# Double-layer capacitance of a rough TiN film: keep the charge out of the metal

A conducting TiN film, modelled as an equipotential at $\phi_0$, has the surface $z=h(\mathbf r)$, with dilute KCl solution above it. Take $h=\sum_{\mathbf k}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ with $\langle h\rangle=0$, so $\langle h^2\rangle=\sum_{\mathbf k}|h_{\mathbf k}|^2$. Angle brackets average over the projected area.

For small potentials, $\nabla^2\phi=\kappa^2\phi$ and the ionic charge density is $-\varepsilon\kappa^2\phi$, where $\kappa=1/\lambda_D$ and $\varepsilon$ is the solution's permittivity. There is no compact layer, and $\phi\to0$ far away. The capacitance $C$ is per projected area, with $C_{\text{flat}}=\varepsilon\kappa$. Both $\kappa|h|$ and $k|h|$ are small.

## Wrong attempt

Write $q=\sqrt{\kappa^2+k^2}$. Setting $\phi=\phi_0$ at $z=h$ gives, to second order,

$$\frac{\langle\phi\rangle}{\phi_0}=e^{-\kappa z}\Big[1+\kappa\sum_{\mathbf k}\Big(q-\frac{\kappa}{2}\Big)|h_{\mathbf k}|^2\Big].$$

The first-order term, $\kappa\sum_{\mathbf k}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf r-qz}$, averages to zero. The electrode charge balances the ionic charge, so integrate from the mean plane:

$$\frac{C}{C_{\text{flat}}}=\frac{\kappa}{\phi_0}\int_0^\infty\langle\phi\rangle\,dz=1+\kappa\sum_{\mathbf k}\Big(q-\frac{\kappa}{2}\Big)|h_{\mathbf k}|^2\quad\textbf{(wrong)}$$

## Symptom

Stretch the profile sideways, so that every $k\to0$ at fixed heights and fixed $\kappa$. The surface becomes locally flat, and the ratio must tend to 1. The wrong formula tends to $1+\kappa^2\langle h^2\rangle/2$.

## Faulty line

The potential is correct; the lower limit $z=0$ is not. It counts charge inside the metal crests and misses solution in the valleys. The integral must start at $z=h$.

## Mended derivation

Subtract the volume under the profile, counted negative in valleys. To second order,

$$\frac{\kappa}{\phi_0}\Big\langle\int_0^h\phi\,dz\Big\rangle=\kappa\Big\langle h-\frac{\kappa h^2}{2}+\kappa h^2\Big\rangle=\frac{\kappa^2}{2}\langle h^2\rangle.$$

The last term in the middle comes from the first-order potential. Hence

$$\boxed{\frac{C}{C_{\text{flat}}}=1+\kappa\sum_{\mathbf k}\big(\sqrt{\kappa^2+k^2}-\kappa\big)|h_{\mathbf k}|^2}$$

For $\lambda_D$ short against $1/k$ for every $k$ present, but still long against the heights, this tends to the area ratio $1+\langle|\nabla h|^2\rangle/2$. For $\lambda_D\to\infty$ it tends to 1. The ratio therefore varies with $\lambda_D$, and a Parsons–Zobel plot of $1/C$ against $1/C_{\text{flat}}$ bends.

## Size of the error

Use 10 mol/m³ of fully dissociated KCl at 298 K, with an assumed relative permittivity of 80. Then

$$\lambda_D=\sqrt{\frac{\varepsilon k_BT}{2e^2N_Ac}}$$

is 3.07 nm, where $c$ is the salt concentration.

The model film has assumed rms height $\sigma=$ 0.5 nm, correlation length $\xi=$ 20 nm, Hurst exponent $H=$ 0.8 and shortest wavelength 10 nm, which sets the cutoff $k_c$. Its self-affine spectrum is

$$\sum_{\mathbf k}|h_{\mathbf k}|^2f(k)\to\mathcal N\sigma^2\xi^2\int_0^{k_c}\frac{k\,f(k)\,dk}{(1+\xi^2k^2)^{1+H}},$$

$$\mathcal N=\frac{2H}{1-(1+\xi^2k_c^2)^{-H}}.$$

Here $\kappa\sigma=$ 0.163 and $k_c\sigma=$ 0.314.

| Quantity | Value (%) |
|---|---|
| Correct excess, $C/C_{\text{flat}}-1$ | 0.163 |
| Excess with the slip | 1.49 |
| Error, $\kappa^2\sigma^2/2$ | 1.33 |

For this model film, the error is 8.1 times the correct roughness contribution.

The correct excess is compared with the excess containing the slip as $\lambda_D$ varies, with the film held at $\sigma=$ 0.5 nm, $\xi=$ 20 nm, $H=$ 0.8 and shortest wavelength 10 nm. Towards short $\lambda_D$ the correct curve levels off just below the area-ratio limit of 0.192 %, while the wrong one crosses that limit and keeps climbing. Towards long $\lambda_D$ both fall and the curves draw together.

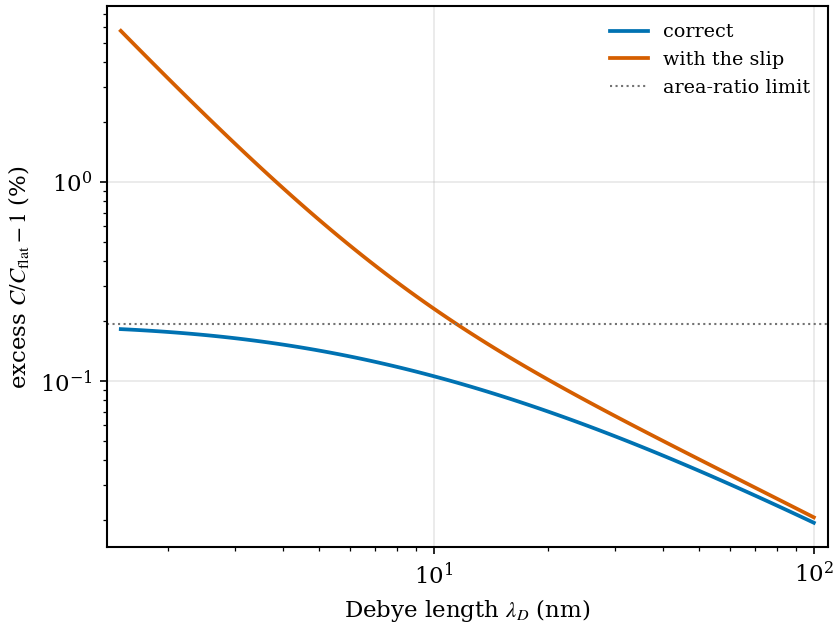

